\section*{Thermal-noise limit of Kelvin probe voltage resolution}

A conducting cantilever tip stands above a metal line on a wafer and is driven electrically at its resonance. Thermal motion of the cantilever sets the smallest change $\delta V$ of the contact potential that gives unit signal-to-noise ratio:
\begin{equation}
\delta V_{\min}=\frac{1}{|C'|\,V_{\mathrm{ac}}}
\sqrt{\frac{8\,k\,k_{\mathrm B}T\,B}{\omega_0 Q}} .
\label{eq:result}
\end{equation}
Here $k$ is the spring constant, $\omega_0=2\pi f_0$ the resonance angular frequency, $Q$ the quality factor, $T$ the temperature, $C'=dC/dz$ the gradient of the tip--sample capacitance, $V_{\mathrm{ac}}$ the peak drive voltage and $B$ the noise bandwidth defined below. The first derivation works with the spectrum of the thermal force. The second works with the deflection in time and uses no noise spectrum.

\section*{Signal and conventions}

The coordinate $z$ and the deflection $x$ point away from the sample. The voltage that acts across the gap is
\begin{equation}
V(t)=V_{\mathrm{dc}}-V_{\mathrm{CPD}}+V_{\mathrm{ac}}\cos\omega_0t ,
\end{equation}
where $V_{\mathrm{CPD}}$ is the bias that cancels the static field. The electrostatic force is $\tfrac12C'V^2$, with $C'$ taken as constant over the motion. The cross term of the square is the part at $\omega_0$:
\begin{equation}
F_{\omega_0}(t)=C'\,(V_{\mathrm{dc}}-V_{\mathrm{CPD}})\,V_{\mathrm{ac}}\cos\omega_0t .
\end{equation}
The bias is first set to $V_{\mathrm{dc}}=V_{\mathrm{CPD}}$ and then held. A change $\delta V$ of the contact potential produces a force of amplitude
\begin{equation}
F_0=|C'|\,V_{\mathrm{ac}}\,|\delta V| .
\label{eq:signal}
\end{equation}
Its sign decides the sign of the reading. The derivations below take the phase $F_0\cos\omega_0t$.

The cantilever is a damped oscillator,
\begin{equation}
m\ddot x+\gamma\dot x+kx=F_{\mathrm{el}}+F_{\mathrm{th}},\qquad
\omega_0^2=\frac km,\qquad \gamma=\frac{m\omega_0}{Q}=\frac{k}{\omega_0Q},
\label{eq:motion}
\end{equation}
with electrostatic force $F_{\mathrm{el}}$ and thermal force $F_{\mathrm{th}}$. Thermal motion is the one noise source in the model.

Spectral densities are one-sided, so that $\langle u^2\rangle=\int_0^\infty S_u(f)\,df$. Demodulation multiplies a record by a reference at $\omega_0$ and passes the product through a low-pass filter $H(f)$ with $H(0)=1$. The bandwidth is counted after demodulation, over positive frequencies:
\begin{equation}
B=\int_0^\infty|H(f)|^2\,df .
\label{eq:bandwidth}
\end{equation}
Unit signal-to-noise ratio means that the demodulated signal equals the standard deviation of the demodulated noise in the same quadrature.

\section*{First derivation: spectrum of the thermal force}

\textbf{Force noise.} At angular frequency $\omega$, the ratio of force to velocity in \eqref{eq:motion} is the mechanical impedance
\begin{equation}
Z(\omega)=\gamma+i\left(m\omega-\frac{k}{\omega}\right).
\end{equation}
For a linear system in equilibrium at temperature $T$, the classical fluctuation--dissipation theorem gives the force density $4k_{\mathrm B}T\,\mathrm{Re}\,Z$. The real part is $\gamma$ at every frequency, hence
\begin{equation}
S_F=4k_{\mathrm B}T\gamma=\frac{4k\,k_{\mathrm B}T}{\omega_0Q} .
\label{eq:sf}
\end{equation}

\textbf{Demodulation.} The force record is obtained from the measured deflection by forming the left side of \eqref{eq:motion}. It contains the signal and the thermal force. It is multiplied by $2\cos\omega_0t$ and filtered, with $H(f)=0$ for $f\ge f_0$.

The signal gives $2F_0\cos^2\omega_0t=F_0+F_0\cos2\omega_0t$. The filter passes $F_0$ and removes the second term. The electrostatic forces at zero frequency and at $2\omega_0$ are moved to $f_0$ and $3f_0$, where the filter removes them too.

Now take a noise component $a\cos[2\pi(f_0\pm f)t+\varphi]$ with $0<f<f_0$. Multiplication gives
\begin{equation}
2a\cos(2\pi f_0t)\cos[2\pi(f_0\pm f)t+\varphi]
=a\cos(2\pi ft\pm\varphi)+a\cos[2\pi(2f_0\pm f)t+\varphi].
\end{equation}
The first term keeps the mean square $a^2/2$ and the second is filtered out. Two sidebands, at $f_0+f$ and $f_0-f$, therefore arrive at the same frequency $f$. In stationary noise they are uncorrelated, so their mean squares add and the demodulated density is $2S_F$. The noise variance is
\begin{equation}
\sigma_F^2=\int_0^\infty2S_F\,|H(f)|^2\,df=2S_FB .
\label{eq:sigmaf}
\end{equation}

\textbf{Threshold.} Setting $F_0^2=\sigma_F^2$ and inserting \eqref{eq:sf} gives
\begin{equation}
F_0^2=\frac{8k\,k_{\mathrm B}T\,B}{\omega_0Q} .
\label{eq:threshold}
\end{equation}
Division of $F_0$ by $|C'|V_{\mathrm{ac}}$, according to \eqref{eq:signal}, yields \eqref{eq:result}.

The factor 8 also follows from a rectangular band-pass filter of full width $B$ around $f_0$, without demodulation. The mean square signal is then $F_0^2/2$ and the mean square noise $S_FB$, and their equality is again $F_0^2=2S_FB$.

\section*{Second derivation: time average of the deflection}

\textbf{Signal.} Substitution in \eqref{eq:motion} shows that the settled response to $F_0\cos\omega_0t$ is
\begin{equation}
x_s(t)=\frac{QF_0}{k}\sin\omega_0t ,
\end{equation}
since inertia and spring force cancel at $\omega_0$ and the damping force balances the drive. The reading is an average over a time $\tau$ that holds a whole number of drive periods:
\begin{equation}
A=\frac2\tau\int_0^\tau x(t)\sin\omega_0t\,dt .
\label{eq:estimator}
\end{equation}
The signal contributes $A_s=QF_0/k$. The settled responses to the static force and to the force at $2\omega_0$ contribute zero by orthogonality.

\textbf{Thermal correlation.} Let $R(s)=\langle x(0)x(s)\rangle$ for the thermal motion. The thermal force has no memory, so its value at a later time is uncorrelated with $x(0)$. Multiplying \eqref{eq:motion} without the electrostatic force by $x(0)$ and averaging gives, for $s>0$,
\begin{equation}
\ddot R+2\Gamma\dot R+\omega_0^2R=0,\qquad \Gamma=\frac{\omega_0}{2Q} .
\label{eq:regression}
\end{equation}
Equipartition fixes $R(0)=k_{\mathrm B}T/k$. Stationarity gives $\dot R(0)=\langle x\dot x\rangle=0$.

\textbf{Variance of the reading.} The thermal part of $A$ has the variance
\begin{equation}
\sigma_A^2=\frac{4}{\tau^2}\int_0^\tau\!\!\int_0^\tau
R(|t-t'|)\sin\omega_0t\,\sin\omega_0t'\,dt\,dt' .
\end{equation}
The product of sines is $\tfrac12[\cos\omega_0(t-t')-\cos\omega_0(t+t')]$. At fixed $s=|t-t'|$, the sum $t+t'$ runs from $s$ to $2\tau-s$. Integrating over it, with $\omega_0\tau$ a multiple of $2\pi$, leaves
\begin{equation}
\sigma_A^2=\frac{4}{\tau^2}\int_0^\tau R(s)
\left[(\tau-s)\cos\omega_0s+\frac{\sin\omega_0s}{\omega_0}\right]ds .
\label{eq:single}
\end{equation}
Because $R$ decays exponentially, the leading term for $\Gamma\tau\gg1$ is
\begin{equation}
\sigma_A^2\simeq\frac4\tau\,J,\qquad J=\int_0^\infty R(s)\cos\omega_0s\,ds .
\label{eq:longtime}
\end{equation}

The integral $J$ follows without solving \eqref{eq:regression}. Multiply that equation by $\sin\omega_0s$ and integrate by parts from zero to infinity:
\begin{align}
\int_0^\infty\ddot R\sin\omega_0s\,ds&=\omega_0R(0)-\omega_0^2\int_0^\infty R\sin\omega_0s\,ds,\\
\int_0^\infty\dot R\sin\omega_0s\,ds&=-\omega_0J .
\end{align}
The integrals of $R\sin\omega_0s$ cancel in the sum, which leaves $\omega_0R(0)-2\Gamma\omega_0J=0$. Thus
\begin{equation}
J=\frac{R(0)}{2\Gamma}=\frac{k_{\mathrm B}T\,Q}{k\,\omega_0},\qquad
\sigma_A^2\simeq\frac{4k_{\mathrm B}T\,Q}{k\,\omega_0\tau} .
\label{eq:sigmaa}
\end{equation}

\textbf{Threshold.} Setting $A_s^2=\sigma_A^2$ gives
\begin{equation}
F_0^2=\frac{4k\,k_{\mathrm B}T}{\omega_0Q\,\tau} .
\end{equation}
A uniform average over $\tau$ has $|H(f)|=|\sin(\pi f\tau)/(\pi f\tau)|$, and \eqref{eq:bandwidth} yields $B=1/(2\tau)$. Replacing $1/\tau$ by $2B$ reproduces \eqref{eq:threshold}, and \eqref{eq:signal} again turns it into \eqref{eq:result}.

\textbf{Finite averaging time.} Let $Q\to\infty$ at fixed $u=\Gamma\tau$. The correlation becomes $R(s)=(k_{\mathrm B}T/k)\,e^{-\Gamma s}\cos\omega_0s$, and the terms oscillating at $2\omega_0$ drop out of \eqref{eq:single}. The result is
\begin{equation}
\sigma_A^2=\frac{2k_{\mathrm B}T}{k\,u}\left[1-\frac{1-e^{-u}}{u}\right].
\label{eq:finite}
\end{equation}
The bracket tends to 1 for large $u$, which returns \eqref{eq:sigmaa}. For finite $u$ it is below 1. The threshold for a settled deflection is then smaller than \eqref{eq:result} by the square root of the bracket.

\section*{Values for a cantilever in vacuum}

The model cantilever has $Q=$ 20000, an assumed spring constant of 2 N/m and an assumed resonance frequency of 70000 Hz. The capacitance gradient is assumed to be 10⁻¹⁰ F/m in magnitude. The temperature is 300 K, the peak drive 1 V and the bandwidth 0.1 Hz.

Equation \eqref{eq:sf} gives a force noise $\sqrt{S_F}$ of 1.94 fN/$\sqrt{\mathrm{Hz}}$. The threshold force amplitude is 0.868 fN, and the contact potential resolution of the model is
\begin{equation}
\delta V_{\min}=8.68\ \mathrm{\mu V}.
\end{equation}

The bandwidth corresponds to an average over $\tau=$ 5 s. The free motion decays as $e^{-\Gamma t}$ with a time constant $1/\Gamma=2Q/\omega_0$ of 90.9 ms, so $u=$ 55.0. By \eqref{eq:finite}, the threshold for the averaged deflection lies 0.91 percent below the long-time value.

The plot below shows the contact potential threshold for a settled deflection against the averaging time $\tau$, from \eqref{eq:finite} and from the long-time formula \eqref{eq:result} with $B=1/(2\tau)$, at $Q=$ 20000, $T=$ 300 K and $V_{\mathrm{ac}}=$ 1 V, with $k$, $f_0$ and $C'$ also held at the values above. The curves merge for $\tau$ well above $1/\Gamma$. Towards shorter averages the finite-time threshold levels off, while the long-time formula keeps rising as $\tau^{-1/2}$.

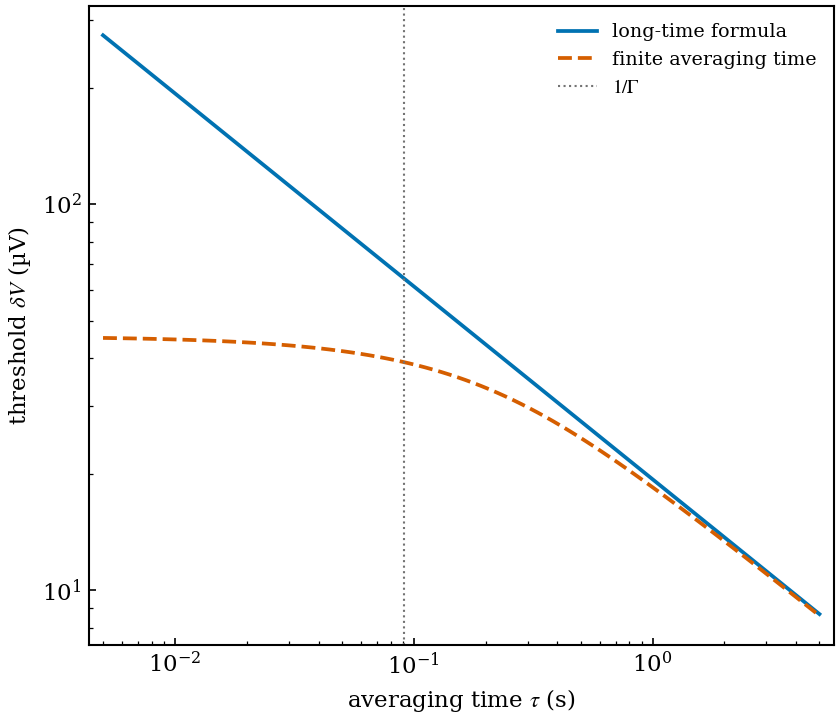

At fixed $k$, $\omega_0$, $T$, $B$, $C'$ and $V_{\mathrm{ac}}$, the resolution scales as $Q^{-1/2}$ and the settling time as $Q$. A fourfold $Q$ halves $\delta V_{\min}$ and makes the cantilever settle four times more slowly.

\section*{What each route assumes}

\textbf{Both routes} assume a single linear mode with viscous damping, classical thermal equilibrium, a drive at $\omega_0$, a constant $C'$, and a readout without noise of its own. The contact potential stays constant during the reading after its change.

\textbf{The spectral route} takes its thermal input from the fluctuation--dissipation theorem. It refers the record to force before filtering, and its filter vanishes at and above $f_0$. It does not require $B$ to be small compared with the width of the resonance, because the force noise is white.

\textbf{The time-domain route} takes its thermal input from equipartition and from a thermal force without memory. It averages the deflection itself, over whole drive periods, after the transient has decayed. Equation \eqref{eq:result} then requires $\Gamma\tau\gg1$, which with $\tau=1/(2B)$ reads $B\ll\omega_0/(4Q)$.

The two thermal inputs are consistent. The force density \eqref{eq:sf}, passed through the response of \eqref{eq:motion}, gives
\begin{equation}
\int_0^\infty\frac{S_F\,df}{(k-m\omega^2)^2+\gamma^2\omega^2}=\frac{k_{\mathrm B}T}{k},
\qquad \omega=2\pi f ,
\end{equation}
which is the equipartition value used in the second derivation.